# Can a cold ion beam go unstable on a particle-in-cell grid?

## Question

I am modelling a proton beam extracted from a hydrogen source for surface treatment. My model is one-dimensional, electrostatic and periodic, with a cold uniform beam on an immobile neutralising background. I assume a beam energy of 200 eV, a density of 10¹⁵ m⁻³ and a box of 200 cells, each 1 mm wide.

The scheme is the momentum-conserving one: linear weighting for both charge and force, a three-point Poisson solver and a centred difference for the field. Take time as continuous and the particles as numerous enough to form a fluid.

Without a grid, a beam of speed $v_0$ and plasma frequency $\omega_b$ has the real frequencies $\omega=kv_0\pm\omega_b$. Does the grid make perturbations grow, and how fast?

## Answer

Yes: the growth rate reaches about 0.20 $\omega_b$. I first give a **wrong attempt**, which predicts stability, and then mend it. Both versions use the following ingredients.

### Common ingredients

The ions have charge $q$, mass $M$ and density $n_0$, so $\omega_b^2=n_0q^2/(\varepsilon_0M)$. The nodes are at $x_j=j\Delta x$. Node quantities vary as $E_j=\hat E\,e^{i(kx_j-\omega t)}$, and $\operatorname{Im}\omega>0$ means growth. Perturbations are small enough to linearise. Define

$$k_p=k+\frac{2\pi p}{\Delta x},\qquad \theta=k\Delta x,\qquad \theta_p=k_p\Delta x,$$

with integer $p$ and $0<\theta\le\pi$. Negative $k$ gives the complex-conjugate solutions.

The weighting function is $W(x)=(1-|x|/\Delta x)/\Delta x$ for $|x|<\Delta x$ and zero elsewhere. Its transform $S(k)=\int W e^{-ikx}dx$ takes the values

$$S(k_p)=a_p^2,\qquad a_p=\frac{2\sin(\theta/2)}{\theta_p}.$$

The identity $\sum_p\theta_p^{-2}=1/[4\sin^2(\theta/2)]$ gives $\sum_p a_p^2=1$, hence $|a_p|\le1$.

**Force.** By Poisson summation, and omitting the time factor, the ions feel

$$E(x)=\Delta x\sum_jE_jW(x-x_j)=\hat E\sum_pS(k_p)\,e^{ik_px}.$$

**Response.** For each harmonic, the velocity and density perturbations obey

$$-i(\omega-k_pv_0)\,\tilde v_p=\frac qM S(k_p)\hat E,\qquad (\omega-k_pv_0)\,\tilde n_p=k_pn_0\tilde v_p,$$

so that

$$\tilde n_p=\frac{i n_0q}{M}\,\frac{k_pS(k_p)}{(\omega-k_pv_0)^2}\,\hat E.\tag{1}$$

**Deposit.** Since $e^{ik_px_j}=e^{ikx_j}$, all harmonics feed one grid amplitude of charge density:

$$\hat\rho=q\sum_pS(k_p)\,\tilde n_p.\tag{2}$$

**Roots.** With $\Omega=\omega/\omega_b$ and $B=v_0/(\omega_b\Delta x)$, both dispersion relations below take the form

$$1=G(\Omega)=\sum_p\frac{g_p}{(\Omega-B\theta_p)^2},\tag{3}$$

with real, nonzero weights and $\sum_p|g_p|\le1$. The poles are $2\pi B$ apart. Assume a fast beam, $\pi B>1$.

Farther than 1 from every pole, $|G|<1$, so each root lies within distance 1 of a pole. Draw a circle of radius between 1 and $\pi B$ around each pole. On it $|G|<1$, so by the argument principle it encloses two roots. For these, $\delta=\Omega-B\theta_p$ satisfies

$$\delta^2=\frac{g_p}{1-R_p},\qquad |R_p|\le\eta=\frac1{(2\pi B-1)^2}<1,\tag{4}$$

where $R_p$ is the sum (3) without its term $p$. There are two cases:

- If $g_p>0$, then along the real axis $G$ falls from $+\infty$ to below 1 on each side of the pole. Both roots are real.
- If $g_p<0$, a real $\delta$ would make $R_p$ real and $\delta^2$ negative. The roots therefore form a complex-conjugate pair, and one of them grows.

In either case the binomial series of $(1-R_p)^{-1/2}$ gives

$$\delta\approx\pm\sqrt{g_p},\qquad\text{relative error}\le(1-\eta)^{-1/2}-1.\tag{5}$$

### The wrong attempt

The faulty reasoning runs: "Harmonic $p$ has wavenumber $k_p$, so Gauss's law divides its charge by $i\varepsilon_0k_p$." Applied to each term of (2), this gives

$$\hat E=-\frac{iq}{\varepsilon_0}\sum_p\frac{S(k_p)\,\tilde n_p}{k_p}.\qquad\textbf{(wrong)}\tag{W1}$$

Inserting (1) cancels $k_p$:

$$1=\omega_b^2\sum_p\frac{S(k_p)^2}{(\omega-k_pv_0)^2}.\qquad\textbf{(wrong)}\tag{W2}$$

This is (3) with weights $u_p=a_p^4$, which are positive and sum to at most 1. Your beam has $B=$ 4.70, so $\pi B>1$ and every root is real. The **wrong conclusion** is that the beam is stable at every wavenumber.

### The symptom

Try the shortest grid wave, $\theta=\pi$. The potential alternates in sign from node to node, so $\phi_{j+1}=\phi_{j-1}$ and the centred difference vanishes at every node. The ions feel no force and must stream freely, with $\omega=k_pv_0$.

Yet (W2) has $u_0=(2/\pi)^4$ there. By (5) it predicts an oscillation in the beam frame at about $(4/\pi^2)\,\omega_b$, or 0.405 $\omega_b$. That requires a restoring force which the scheme does not produce.

### The faulty line

The fault is (W1). Take the harmonics $p=0$ and $p=-1$ with equal deposited amplitudes. They put identical charges on the nodes, but (W1) assigns them fields of opposite sign, because $k_0>0>k_{-1}$.

The solver receives the node values (2), in which the harmonics are already summed, so it must apply one factor to all of them. The wavenumber $k_p$ belongs in (1), because the ions move between the nodes. The solver works with the principal $k$.

### The mended derivation

The grid equations are

$$-\frac{\phi_{j+1}-2\phi_j+\phi_{j-1}}{\Delta x^2}=\frac{\rho_j}{\varepsilon_0},\qquad E_j=-\frac{\phi_{j+1}-\phi_{j-1}}{2\Delta x}.$$

For the grid wave they become $K^2\hat\phi=\hat\rho/\varepsilon_0$ and $\hat E=-i\kappa\hat\phi$, with

$$K^2=\frac{4\sin^2(\theta/2)}{\Delta x^2},\qquad \kappa=\frac{\sin\theta}{\Delta x}.$$

Both symbols are unchanged by $k\to k_p$, unlike the factor $1/k_p$ in (W1). The correct line is

$$\hat E=-\frac{iq}{\varepsilon_0}\,\frac{\kappa}{K^2}\sum_pS(k_p)\,\tilde n_p.$$

Inserting (1) gives the aliased dispersion relation, valid for any $B$:

$$\boxed{1=\omega_b^2\,\frac{\kappa}{K^2}\sum_p\frac{k_p\,S(k_p)^2}{(\omega-k_pv_0)^2}}\tag{6}$$

At $\theta=\pi$ we have $\kappa=0$ and hence $\hat E=0$, which removes the symptom.

For $0<\theta<\pi$, use $\kappa k_p/K^2=\cos(\theta/2)/a_p$. Then (6) is (3) with weights

$$w_p=\cos(\theta/2)\,a_p^3,$$

whose magnitudes sum to at most 1. The weight has the sign of $k_p$, which (W2) had cancelled. **For $\pi B>1$, every alias with $p<0$ therefore carries a growing mode.** The gridless beam has real frequencies, so this growth is unphysical.

The negative weight of largest magnitude is $w_{-1}$. Within the bound (5), its growth rate is

$$\gamma\approx\omega_b\sqrt{\cos\frac\theta2}\left[\frac{2\sin(\theta/2)}{2\pi-\theta}\right]^{3/2}.\tag{7}$$

This expression peaks at $\theta=$ 2.43, where $\gamma/\omega_b=$ 0.200.

### The size of the error for your beam

Your assumed parameters give $v_0=$ 1.96 × 10⁵ m/s and $\omega_b=$ 4.16 × 10⁷ s⁻¹. The bound in (5) is 0.061 %. Take the mode with 75 wavelengths in the box, for which $\theta=3\pi/4$. The offsets $\delta=(\omega-k_pv_0)/\omega_b$ from (5) are:

| $p$ | wrong weight $u_p$ | correct weight $w_p$ | wrong $\delta$ | correct $\delta$ |
|---|---|---|---|---|
| 1 | 0.00209 | 0.00374 | ±0.0457 | ±0.0612 |
| 0 | 0.378 | 0.185 | ±0.615 | ±0.430 |
| −1 | 0.0490 | −0.0399 | ±0.221 | ±0.200 $i$ |
| −2 | 0.00107 | −0.00227 | ±0.0328 | ±0.0476 $i$ |

On the principal branch, the slip overestimates the beam-frame frequency by 43 %. On the negative aliases it replaces growth by oscillation.

Compared with the zero growth of (W2), the mended relation gives the first three negative aliases the rates $\gamma/\omega_b\approx\sqrt{-w_p}$, plotted against $\theta$ and accurate to 0.061 % for your beam with $B=$ 4.70. All three are positive throughout $0<\theta<\pi$ and vanish at both ends. The alias $p=-1$ grows fastest, and its peak of 0.200 at $\theta=$ 2.43 lies close to the tabulated mode.

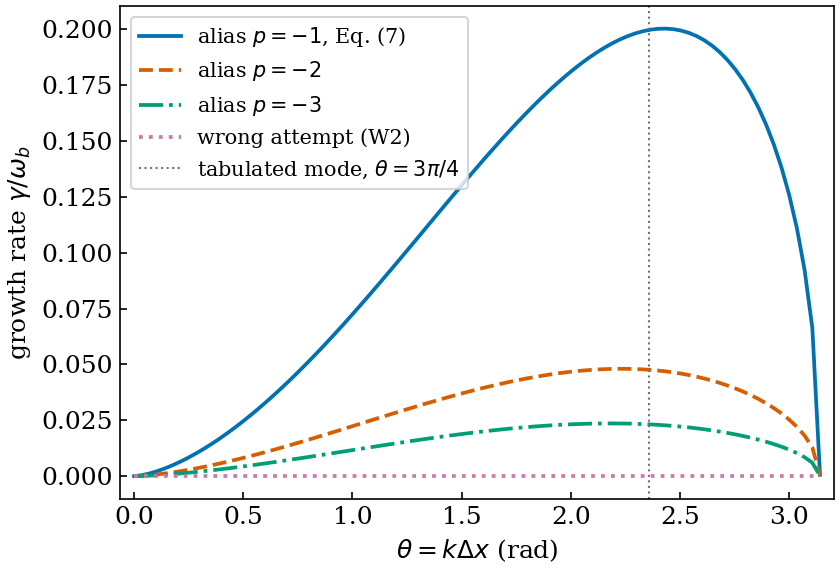

Iterating (4) for $p=-1$, with the sum cut at $|p|\le20$, gives $\gamma/\omega_b=$ 0.19968, against 0.19966 from (7). Thus $\gamma=$ 8.31 × 10⁶ s⁻¹, an e-folding time of 120 ns.

An ion crosses the box in 1020 ns, which is 8.49 e-foldings. As long as the perturbation stays linear, this mode of the model grows in amplitude by a factor of 4900 per crossing, where the wrong attempt predicts a factor of 1.

Refining the grid does not remove the growth. A smaller $\Delta x$ raises $B$ and tightens the bound (5), while (7) is unchanged at fixed $\theta$.